\section*{Lattices and conventions}

I take two rigid, parallel layers. Layer 1 has the hexagonal Bravais lattice $\Lambda_1$ generated by $\mathbf a_1=a(1,0)$ and $\mathbf a_2=a(1/2,\sqrt3/2)$. Layer 2 has the lattice $\Lambda_2=sR_\theta\Lambda_1$, where $R_\theta$ is the counterclockwise rotation by $\theta$, $s=1+d>0$, and $d$ is the lattice mismatch. A rotation by $\pi/3$ maps each lattice onto itself, so I take $0\le\theta<\pi/3$, and I exclude $d=\theta=0$.

I want the moir\'e period $L$, the distance over which the relative registry of the layers repeats. For $d=0$ I also want the commensurate angles, at which the common translations $\Lambda_1\cap\Lambda_2$ form a two-dimensional lattice, the coincidence lattice. I write $\Sigma$ for the number of primitive cells of one layer in a primitive cell of that lattice. For positive integers $m$ and $r$ I abbreviate
\begin{equation}
N=3m^2+3mr+r^2 .
\end{equation}

\section*{Route A: reciprocal vectors and a rational matrix}

\subsection*{Period}

My reciprocal vectors satisfy $\mathbf G\cdot\mathbf x\in2\pi\mathbb Z$ for every lattice vector $\mathbf x$. I choose two that enclose the angle $\pi/3$:
\begin{equation}
\mathbf b_{1}=b\left(\frac{\sqrt3}{2},-\frac12\right),\qquad
\mathbf b_{2}=b\left(\frac{\sqrt3}{2},\frac12\right),\qquad
b=\frac{4\pi}{\sqrt3\,a}.
\end{equation}
Their scalar products with $(\mathbf a_1,\mathbf a_2)$ are $2\pi(1,0)$ and $2\pi(1,1)$, so they generate the reciprocal lattice $\Lambda_1^*$. To each $\mathbf G$ in $\Lambda_1^*$ corresponds $\mathbf G'=s^{-1}R_\theta\mathbf G$ in $\Lambda_2^*$.

The product of two functions with the periodicities of the two layers contains beats with the wave vectors
\begin{equation}
\mathbf g=\mathbf G-\mathbf G'=(1-s^{-1}R_\theta)\,\mathbf G ,
\label{eq:beat}
\end{equation}
and I define these as the reciprocal lattice of the moir\'e pattern. The matrix in \eqref{eq:beat} has equal diagonal entries and opposite off-diagonal entries, so it is a rotation times a scale factor. The vectors $\mathbf g$ therefore form a hexagonal lattice. By the law of cosines its shortest nonzero vectors have a length $g$ with
\begin{equation}
g^2=b^2\left(1+\frac1{s^2}-\frac{2\cos\theta}{s}\right)
=\frac{b^2}{s^2}\left[2s(1-\cos\theta)+d^2\right].
\label{eq:g}
\end{equation}
The corresponding direct lattice has the constant $L=4\pi/(\sqrt3\,g)=ab/g$, that is
\begin{equation}
L=\frac{(1+d)\,a}{\sqrt{2(1+d)(1-\cos\theta)+d^2}} .
\label{eq:L}
\end{equation}
With $1-\cos\theta=2\sin^2(\theta/2)$, equal lattice constants give
\begin{equation}
L=\frac{a}{2\sin(\theta/2)}\qquad(d=0).
\label{eq:L0}
\end{equation}
The length \eqref{eq:g} grows with the angle between the paired vectors. For $\theta\le\pi/6$ it is thus the shortest difference between the first-order reflections of the two layers. For $\theta>\pi/6$ a neighbouring reflection is closer, and its beat follows on replacing $\theta$ by $\pi/3-\theta$.

\subsection*{Commensurate angles}

I now set $d=0$ and write the rotation in the basis $\mathbf b_1,\mathbf b_2$. Its columns are the components of $\mathbf b_1'$ and $\mathbf b_2'$:
\begin{equation}
M=\begin{pmatrix}p&-q\\ q&p+q\end{pmatrix},\qquad
p=\cos\theta-\frac{\sin\theta}{\sqrt3},\qquad
q=\frac{2\sin\theta}{\sqrt3},
\label{eq:M}
\end{equation}
with $\det M=1$. If a coincidence lattice exists, its reciprocal lattice contains both $\Lambda_1^*$ and $\Lambda_2^*$ with finite index. An integer multiple of each $\mathbf b_j'$ then lies in $\Lambda_1^*$, so $p$ and $q$ are rational. Conversely, for rational $p$ and $q$ the sums of vectors from $\Lambda_1^*$ and $\Lambda_2^*$ form a lattice, and its reciprocal is $\Lambda_1\cap\Lambda_2$.

Rational $p$ and $q$ make the number
\begin{equation}
\tau=\sqrt3\tan\frac\theta2=\frac{\sqrt3\sin\theta}{1+\cos\theta}=\frac{3q}{2+2p+q}
\end{equation}
rational. Since $0<\tau<1$, there is a unique pair of coprime positive integers with $m/r=(1-\tau)/(2\tau)$, or $\tau=r/(2m+r)$. The half-angle formula $\cos\theta=(3-\tau^2)/(3+\tau^2)$ gives
\begin{equation}
\cos\theta=\frac{3m^2+3mr+r^2/2}{3m^2+3mr+r^2}.
\label{eq:cos}
\end{equation}
Likewise $\sin\theta=\sqrt3\,r(2m+r)/(2N)$, so that
\begin{equation}
p=\frac{m(3m+2r)}{N},\qquad q=\frac{r(2m+r)}{N}.
\label{eq:pq}
\end{equation}
These are rational for every pair $(m,r)$. Equation \eqref{eq:cos} is therefore both necessary and sufficient.

\subsection*{Cell count}

The reciprocal of the coincidence lattice is generated by the four columns of the matrix $(1\,|\,M)$, and its cell area is $1/\Sigma$ in units of the cell of $\Lambda_1^*$. By the determinantal-divisor theorem, applied after clearing denominators, this area is the smallest positive integer combination of the $2\times2$ minors. Up to sign the minors are $1$, $p$, $q$ and $p+q$. Hence $\Sigma$ is the least common denominator of $p$ and $q$.

To reduce \eqref{eq:pq}, I let a prime $\ell$ divide $N$ and both numerators. It cannot divide $m$, since it would then divide $r^2=N-3m(m+r)$ too. So it divides $3m+2r$, and the identity
\begin{equation}
r^2=3N-(3m+2r)(3m+r)
\end{equation}
shows that it divides $r$. It then divides $3m^2=N-r(3m+r)$, which leaves $\ell=3$. If $3$ divides $r$, it does divide $N$ and both numerators, while $N/3\equiv m^2\not\equiv0\pmod 3$. Thus
\begin{equation}
\Sigma=\begin{cases}N,&3\nmid r,\\ N/3,&3\mid r.\end{cases}
\label{eq:Sigma}
\end{equation}
For $r=1$ the cell contains $3m^2+3m+1$ cells of each layer.

\section*{Route B: registry in direct space and Eisenstein integers}

\subsection*{Period}

I start afresh and write points of the plane as complex numbers. With $\omega=e^{i\pi/3}$, the numbers $j+k\omega$ with integer $j,k$ form the ring $E$ of Eisenstein integers. The lattices are $\Lambda_1=aE$ and $\Lambda_2=\lambda aE$, where $\lambda=se^{i\theta}$.

A point $x$ has the reduced coordinate $x/a$ in layer 1 and $x/(\lambda a)$ in layer 2. I define the local registry as their difference, taken modulo $E$:
\begin{equation}
u(x)=\frac xa-\frac{x}{\lambda a}=\frac{\lambda-1}{\lambda}\,\frac xa .
\label{eq:u}
\end{equation}
A translation preserves the registry when it changes $u$ by an element of $E$. These translations form the hexagonal lattice $a\lambda(\lambda-1)^{-1}E$, whose constant is
\begin{equation}
L=\frac{a|\lambda|}{|\lambda-1|}=\frac{sa}{\sqrt{s^2-2s\cos\theta+1}} .
\end{equation}
Since $s^2-2s\cos\theta+1=2s(1-\cos\theta)+d^2$, this is \eqref{eq:L}. For $d=0$ the denominator is the chord $|e^{i\theta}-1|=2\sin(\theta/2)$, which gives \eqref{eq:L0}.

\subsection*{Commensurate angles}

For $d=0$, a common nonzero translation means $\alpha=e^{i\theta}\beta$ with nonzero $\alpha,\beta$ in $E$. The ring is closed under complex conjugation, so it contains
\begin{equation}
(1+\omega)\,\beta\,(\bar\alpha+\bar\beta)
=2\sqrt3\,|\beta|^2\cos\frac\theta2\;e^{i(\pi/6-\theta/2)} .
\end{equation}
This point lies strictly between the directions of $1$ and $1+\omega$, which form a basis of $E$. The shortest nonzero lattice point on the same ray is therefore
\begin{equation}
w=r+m(1+\omega),\qquad |w|^2=r^2+3mr+3m^2=N,
\end{equation}
with coprime positive $m$ and $r$. Rotation by $\theta$ takes its argument to $\pi/6+\theta/2=\pi/3-\arg w$, so its image is
\begin{equation}
w'=e^{i\theta}w=\omega\bar w=r\omega+m(1+\omega).
\end{equation}
Conversely, every such pair $(m,r)$ defines a rotation $e^{i\theta}=w'/w$ with $0<\theta<\pi/3$, for which $aw'E$ belongs to both layers.

The points $0$, $w$ and $w'$ form an isosceles triangle with legs $\sqrt N$ and base $|w'-w|=r|\omega-1|=r$. Hence
\begin{equation}
\sin\frac\theta2=\frac{r}{2\sqrt N},\qquad \cos\theta=1-\frac{r^2}{2N},
\label{eq:chord}
\end{equation}
which is \eqref{eq:cos}.

\subsection*{Cell count}

The ring $E$ is Euclidean, so it has greatest common divisors and unique factorisation. Let $\delta$ be a greatest common divisor of $w$ and $w'$. A point $a\alpha$ belongs to both lattices when $\alpha w=\beta w'$ for some $\beta$ in $E$. Because $w/\delta$ and $w'/\delta$ are coprime, this means that $w'/\delta$ divides $\alpha$. Thus
\begin{equation}
\Lambda_1\cap\Lambda_2=a\,\frac{w'}{\delta}\,E,\qquad \Sigma=\frac{N}{|\delta|^2}.
\end{equation}
Now $\delta$ divides $w'-w=r(\omega-1)$, and $\omega-1$ is a unit, so $\delta$ divides $r$. It then divides $w-r=m(1+\omega)$. As $m$ and $r$ are coprime, B\'ezout's identity shows that $\delta$ divides $1+\omega$, a prime of $E$ with $|1+\omega|^2=3$. This prime divides $w$ and $w'$ if and only if it divides $r$, that is, if and only if $3\mid r$. So $|\delta|^2=3$ in that case and $|\delta|^2=1$ otherwise, and I recover \eqref{eq:Sigma}.

\section*{The $\Sigma7$ bilayer of MoS$_2$}

The coincidence lattice is hexagonal with the constant $L_c=a\sqrt\Sigma$, whereas \eqref{eq:L0} and \eqref{eq:chord} give $L=a\sqrt N/r$. One coincidence cell therefore holds $(L_c/L)^2=r^2$ moir\'e cells if $3\nmid r$, and $r^2/3$ if $3\mid r$. The two cells agree if and only if $r=1$.

For MoS$_2$ I use the compiled bulk value $a=3.16$~\AA{} (2H phase, 300~K, listed by arXiv:1605.07067), and I assume that each sheet is rigid and keeps this constant. The pair $m=r=1$ gives
\begin{equation}
\cos\theta=\frac{13}{14},\qquad \theta=21.79^\circ,\qquad \Sigma=7,
\end{equation}
and $L=L_c=\sqrt7\,a=8.36$~\AA{}. In Route B the rotation carries $2\mathbf a_1+\mathbf a_2$ onto $\mathbf a_1+2\mathbf a_2$. In Route A, $p=5/7$ and $q=3/7$, so the reflection $2\mathbf b_1'+\mathbf b_2'$ coincides with $\mathbf b_1+2\mathbf b_2$, at a wave number $\sqrt7\,b=6.07$~\AA$^{-1}$. The first-order reflections lie at $b=2.30$~\AA$^{-1}$, and the beat has $g=b/\sqrt7=0.868$~\AA$^{-1}$.

The same formulas and lattice constant give the following cells.

\begin{center}
\begin{tabular}{cccccc}
$(m,r)$ & $\theta$ (degrees) & $\Sigma$ & $L$ (\AA) & $L_c$ (\AA) & $(L_c/L)^2$\\
\hline
$(1,1)$ & 21.79 & 7 & 8.36 & 8.36 & 1\\
$(2,1)$ & 13.17 & 19 & 13.77 & 13.77 & 1\\
$(3,1)$ & 9.43 & 37 & 19.22 & 19.22 & 1\\
$(3,2)$ & 16.43 & 49 & 11.06 & 22.12 & 4\\
$(2,3)$ & 27.80 & 13 & 6.58 & 11.39 & 3
\end{tabular}
\end{center}

The pair $(1,3)$ also has $\Sigma=7$. Its angle, $38.21^\circ$, adds to that of $(1,1)$ to give $\pi/3$. For a model in which layer 2 has an assumed mismatch $d=0.04$, equation \eqref{eq:L} gives $L=82.2$~\AA{} at $\theta=0$ and $L=8.48$~\AA{} at $\theta=21.79^\circ$.

The plot below shows the period \eqref{eq:L} against $\theta$ for $a=3.16$~\AA{}, with $d=0$ and with $d=0.04$, together with the constants $L_c$ of the five tabulated cells. Below $\theta\approx d$ in radians, or $2.3^\circ$, the period of the mismatched layers levels off while that for $d=0$ diverges; at large angles the two nearly agree. The cells with $r=1$ lie on the curve for $d=0$, whereas $(3,2)$ and $(2,3)$ lie above it by the factors $2$ and $\sqrt3$.

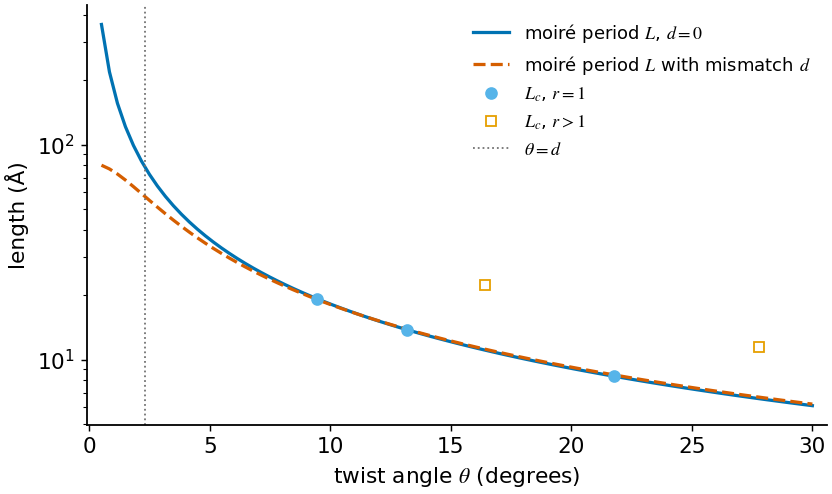

\section*{What each route assumes}

Both routes assume rigid, flat hexagonal lattices related by one rotation and one isotropic scale factor. For the commensurate angles both assume $d=0$ and $0<\theta<\pi/3$. Neither uses the atoms within a cell, so $L$ and $\Sigma$ describe translations and leave the atomic stacking unspecified.

Route A assumes that each layer is described by a Fourier series, and that the moir\'e pattern consists of the beats between corresponding reflections. It needs no common origin: shifting layer 2 by $\mathbf t$ multiplies its Fourier coefficients by $e^{-i\mathbf G'\cdot\mathbf t}$ and leaves the wave vectors unchanged. Its cell count rests on lattice duality and the theorem on minors.

Route B uses no Fourier series. It assumes that the pattern is a function of the registry \eqref{eq:u}, and its cell count rests on unique factorisation in $E$. I placed a site of each layer at the origin. Shifting layer 2 by a complex $t$ adds $t/(\lambda a)$ to $u$, which moves the pattern by $-t/(\lambda-1)$ and preserves $L$. The coincidence lattice then remains the set of common translations, whether or not any sites coincide.

The two definitions of the pattern are linked by
\begin{equation}
\mathbf g\cdot\mathbf x=\mathbf G\cdot\left(\mathbf x-s^{-1}R_\theta^{-1}\mathbf x\right),
\end{equation}
where the bracket is $au(x)$ written as a vector. All beat phases of Route A return to their values modulo $2\pi$ if and only if the registry of Route B changes by an element of $E$, so the two definitions select the same moir\'e lattice.